GAP AND QUASIPARTICLE DENSITY OF A BCS SUPERCONDUCTOR AT LOW TEMPERATURE
Margin comments on four lines

The lines:

(A) Δ0 − Δ(T) ≃ √(2π Δ0 kT) exp(−Δ0/kT)
(B) n_qp(T) ≃ 2 N0 √(2π Δ0 kT) exp(−Δ0/kT)
(C) Δ0 − Δ(T) ≃ n_qp(T)/(2 N0)
(D) ln(Δ0/Δ) = 2 Σ_{n≥1} (−1)^(n+1) K₀(nΔ/kT)

Here k is Boltzmann's constant, Δ0 = Δ(T = 0), and K₀ is a modified Bessel function of the second kind. The sign ≃ means that the ratio of the two sides tends to 1 as kT/Δ0 → 0.

[1] Beside "BCS superconductor": the premises

Electrons of momentum p and spin σ have energy ξ, measured from the chemical potential, with the same ξ at p and −p. N0 is the normal-state density of states at the Fermi level per unit energy, per unit volume and for one spin direction. It is taken as constant over the shell |ξ| < W. Within this shell an attraction of constant strength V > 0 (an energy times a volume) couples the pairs (p↑, −p↓). It is treated in mean field, with a real, isotropic pair potential Δ. In a volume Ω the Hamiltonian is

H = Σ_pσ ξ c†_pσ c_pσ − Δ Σ_p (c†_p↑ c†_−p↓ + h.c.) + ΩΔ²/V,

and self-consistency demands

Δ = (V/Ω) Σ_p ⟨c_−p↓ c_p↑⟩.

In comment [4] W is sent to infinity at fixed Δ0 and T. This is the weak-coupling limit, and lines (A) to (D) belong to it.

[2] Beside "E = √(ξ² + Δ²)": four states per pair of orbitals

The orbitals p↑ and −p↓ hold zero, one or two electrons. The two singly occupied states each have energy ξ. The empty and the doubly occupied state are mixed by the matrix

( 0   −Δ )
( −Δ  2ξ ),

whose eigenvalues λ obey (λ − ξ)² = ξ² + Δ². The four energies are therefore ξ − E, ξ, ξ and ξ + E. Counted from the lowest, they are 0, E, E and 2E, which is the spectrum of two independent fermion modes of energy E. Each mode is occupied with probability

f(E) = 1/(exp(E/kT) + 1).

The partition function of the four states factorises accordingly:

exp(−(ξ−E)/kT) [1 + exp(−E/kT)]².

Summing −kT times its logarithm over p gives the grand potential per volume,

G(Δ) = Δ²/V + (1/Ω) Σ_p { ξ − E − 2kT ln[1 + exp(−E/kT)] }.

[3] Beside "the gap equation": stationarity and self-consistency agree

At fixed T the derivative ∂G/∂Δ equals the thermal average of ∂H/∂Δ divided by Ω:

∂G/∂Δ = 2Δ/V − (2/Ω) Σ_p ⟨c_−p↓ c_p↑⟩.

It vanishes precisely when the self-consistency condition of [1] holds. Differentiating the explicit G instead, with ∂E/∂Δ = Δ/E, turns each curly bracket into

−(Δ/E)[1 − 2f(E)] = −(Δ/E) tanh(E/2kT).

The sum (1/Ω)Σ_p becomes N0 ∫ dξ from −W to W. The integrand is even in ξ, so this is twice the integral from 0 to W. Hence

∂G/∂Δ = −2N0Δ { ∫₀^W dξ [1 − 2f(E)]/E − 1/(N0V) },

and a solution with Δ > 0 obeys

1/(N0V) = ∫₀^W dξ [1 − 2f(E)]/E.   (1)

[4] Beside "eliminate the coupling": V and W leave together

The part of (1) without f is elementary:

∫₀^W dξ/√(ξ² + Δ²) = asinh(W/Δ).

At T = 0 there are no quasiparticles, f = 0, and (1) reads 1/(N0V) = asinh(W/Δ0). Inserting this on the left of (1) at temperature T gives

asinh(W/Δ) − asinh(W/Δ0) = 2 ∫₀^W dξ f(E)/E.

For large argument asinh(y) − ln(2y) → 0, so the left side tends to ln(2W/Δ) − ln(2W/Δ0) = ln(Δ0/Δ). The integral on the right converges, because f falls exponentially. In the limit W → ∞,

ln(Δ0/Δ) = 2 ∫₀^∞ dξ f(E)/E.   (2)

The right side is positive, so Δ < Δ0 at every T > 0 at which a solution with Δ > 0 exists.

[5] Beside line (D): from the Fermi function to Bessel functions

For E > 0 the Fermi function is a geometric series in exp(−E/kT):

f(E) = Σ_{n≥1} (−1)^(n+1) exp(−nE/kT).

Substitute ξ = Δ sinh u. Then E = Δ cosh u and dξ/E = du. With x = Δ/kT,

∫₀^∞ dξ exp(−nE/kT)/E = ∫₀^∞ du exp(−nx cosh u) = K₀(nx),
∫₀^∞ dξ exp(−nE/kT) = Δ ∫₀^∞ du cosh u exp(−nx cosh u) = Δ K₁(nx).

Sum and integral may be exchanged if the sum of the absolute values converges. Since cosh u ≥ 1, each step from n to n + 1 multiplies the integrand by at most exp(−x), so

K_ν((n+1)x) ≤ exp(−x) K_ν(nx) for ν = 0, 1.   (3)

The terms are thus bounded by a convergent geometric series for any Δ > 0. Equation (2) becomes line (D).

Line (D) is an implicit equation: the unknown Δ stands on both sides.

[6] Beside "the solution Δ(T)": one root, and it tends to Δ0

Define

L(Δ) = ln(Δ0/Δ) − 2 ∫₀^∞ dξ f(E)/E.

By [4] this is the limit W → ∞ of the curly bracket in ∂G/∂Δ, whose integrand is tanh(E/2kT)/E. With a = E/2kT,

d/da [tanh(a)/a] = [2a − sinh(2a)]/(2a² cosh² a) < 0,

because sinh(2a) > 2a. At each ξ the integrand therefore falls when Δ rises. For Δ₁ < Δ₂ the difference of the two integrals is positive and grows with W, so it remains positive in the limit. L is strictly decreasing and has at most one zero.

At Δ = Δ0 the logarithm vanishes and L < 0. Now take any fixed fraction c between 0 and 1. Since f(E) < exp(−E/kT),

L(cΔ0) > ln(1/c) − 2K₀(cΔ0/kT).

The Bessel function tends to zero as T → 0, so L(cΔ0) > 0 at low enough temperature. The zero then lies between cΔ0 and Δ0. As c may be chosen as close to 1 as desired, Δ/Δ0 → 1.

This zero is a minimum of G. Since ∂G/∂Δ = −2N0Δ L, the grand potential falls with Δ below the zero and rises above it.

[7] Beside "n_qp": where the factor 4 comes from

By [2] there are two quasiparticle modes for each p. The sum over p covers both signs of ξ, which give equal contributions. Two times two gives

n_qp = (2/Ω) Σ_p f(E) = 4N0 ∫₀^∞ dξ f(E),   (4)

and with [5]

n_qp = 4N0Δ Σ_{n≥1} (−1)^(n+1) K₁(nΔ/kT).   (5)

If the symbol for the density of states counted both spin directions, it would equal 2N0. The prefactor 2N0 in line (B) and the denominator 2N0 in line (C) would then each be that symbol alone.

[8] Beside "for large argument": K₀ and K₁ between bounds

Set v = 2 sinh(u/2). Then cosh u = 1 + v²/2 and du = dv/√(1 + v²/4), so that

K₀(z) = exp(−z) ∫₀^∞ dv exp(−zv²/2) (1 + v²/4)^(−1/2),
K₁(z) = exp(−z) ∫₀^∞ dv exp(−zv²/2) (1 + v²/2)(1 + v²/4)^(−1/2).

Write w = v²/4. Taylor's theorem with remainder gives, for all w ≥ 0,

1 − w/2 ≤ (1 + w)^(−1/2) ≤ 1 − w/2 + 3w²/8.

The factor in K₁ obeys

1 + 3w/2 − w² ≤ (1 + 2w)(1 + w)^(−1/2) ≤ 1 + 3w/2.

The lower bound is the previous one multiplied by 1 + 2w. The upper bound follows by squaring, since (1 + 3w/2)²(1 + w) − (1 + 2w)² = 5w²/4 + 9w³/4 ≥ 0.

The Gaussian integral is ∫₀^∞ dv exp(−zv²/2) = √(π/2z). Under this weight the mean of v² is 1/z and the mean of v⁴ is 3/z². Therefore

K₀(z) = √(π/2z) exp(−z) [1 − 1/(8z) + O(1/z²)],
K₁(z) = √(π/2z) exp(−z) [1 + 3/(8z) + O(1/z²)].   (6)

Because (1 + w)^(−1/2) ≤ 1, there is also the plain bound

K₀(z) ≤ √(π/2z) exp(−z).   (7)

The terms n ≥ 2 of both series alternate in sign and, by (3), decrease in size. Their sum is at most the n = 2 term in magnitude, hence at most exp(−x) times the first term. This is smaller than any power of 1/x as x → ∞, so the first term determines the whole expansion in powers of kT/Δ.

[9] Beside "replace Δ by Δ0 on the right": the exponent needs its own argument

That Δ/Δ0 → 1 suffices for the square root. It does not suffice for the exponential, because

exp(−Δ/kT) = exp(−Δ0/kT) exp[(Δ0 − Δ)/kT],

and the last factor tends to 1 only if Δ0 − Δ is small compared with kT.

By [6] the temperature can be taken low enough that Δ > Δ0/2. The inequality 1 − y ≤ −ln y with y = Δ/Δ0, then line (D) cut after its first term, then (7), give

(Δ0 − Δ)/Δ0 ≤ ln(Δ0/Δ) ≤ 2K₀(Δ/kT) ≤ √(2πkT/Δ) exp(−Δ/kT) ≤ √(4πkT/Δ0) exp(−Δ0/2kT).

Multiplication by Δ0/kT yields

(Δ0 − Δ)/kT ≤ √(4πΔ0/kT) exp(−Δ0/2kT) → 0.

The replacement is justified, and the relative error it makes is smaller than any power of kT/Δ0.

[10] Beside lines (A) and (B): assembling the pieces

Since Δ/Δ0 → 1, the logarithm satisfies ln(Δ0/Δ) ≃ (Δ0 − Δ)/Δ0. The first term of line (D), with (6) and [9], then gives

(Δ0 − Δ)/Δ0 ≃ 2 √(πkT/2Δ0) exp(−Δ0/kT) = √(2πkT/Δ0) exp(−Δ0/kT).

Multiplication by Δ0 is line (A). The first term of (5) gives in the same way

n_qp ≃ 4N0Δ0 √(πkT/2Δ0) exp(−Δ0/kT) = 2N0 √(2πΔ0kT) exp(−Δ0/kT),

which is line (B). The brackets in (6) supply the next order. The right side of (A) is multiplied by 1 − kT/(8Δ0), that of (B) by 1 + 3kT/(8Δ0), with errors of order (kT/Δ0)².

[11] Beside line (C): an asymptotic relation, not an identity

Dividing (A) by (B) gives (C). Equations (2) and (4) show its origin:

Δ ln(Δ0/Δ) = 2 ∫₀^∞ dξ f(E) (Δ/E), n_qp/(2N0) = 2 ∫₀^∞ dξ f(E).

The two integrals differ by the weight Δ/E, which is 1 at the gap edge and smaller above it. At low temperature f confines the integrals to energies within a range of order kT above Δ, where the weight tends to 1. The corrections in [10] give the first departure:

(Δ0 − Δ)/[n_qp/(2N0)] = 1 − kT/(2Δ0) + O((kT/Δ0)²).

The two sides of (C) thus share their exponential and their prefactor, and differ at relative order kT/Δ0.

[12] Beside "tin at 1 K": one numerical illustration

Tin is represented here by a model superconductor that meets the premises of [1]. Its zero-temperature gap, Δ0 = 0.6 meV, and its density of states for one spin direction, N0 = 10²² eV⁻¹ cm⁻³, are assumed values. The results are those of the model.

At T = 1 K the thermal energy is kT = 0.0862 meV, so Δ0/kT = 6.96 and exp(−Δ0/kT) = 9.47 × 10⁻⁴.

Line (A) gives Δ0 − Δ = 5.39 × 10⁻⁴ meV, a fraction 8.99 × 10⁻⁴ of Δ0. Line (B) gives n_qp = 1.08 × 10¹⁶ cm⁻³.

Solving (2) numerically for Δ, without expansion, gives Δ0 − Δ = 5.33 × 10⁻⁴ meV, which is 1.1 percent below line (A). Inserting this Δ into (4) gives n_qp = 1.14 × 10¹⁶ cm⁻³, which is 5.7 percent above line (B).

Line (A) stays close to the numerical gap reduction, first slightly above it and at higher temperature below it, while lines (B) and (C) depart steadily from equality in opposite directions as T rises. Plotted for each line is its left side divided by its right side, with Δ0 = 0.6 meV held fixed; N0 cancels. Δ and n_qp come from the numerical solution of (2) and (4), also on the right of (C), while the right sides of (A) and (B) are the formulas as written.

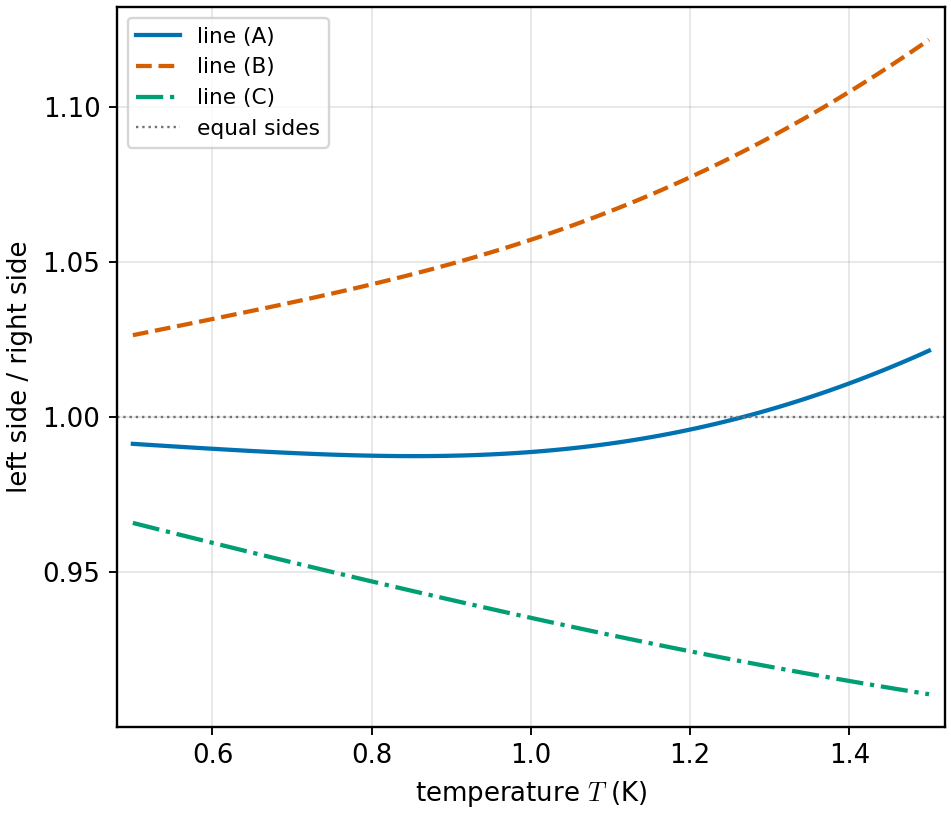

The ratio of Δ0 − Δ to n_qp/(2N0) from the numerical solution is 0.935. The first-order expression 1 − kT/(2Δ0) of [11] gives 0.928.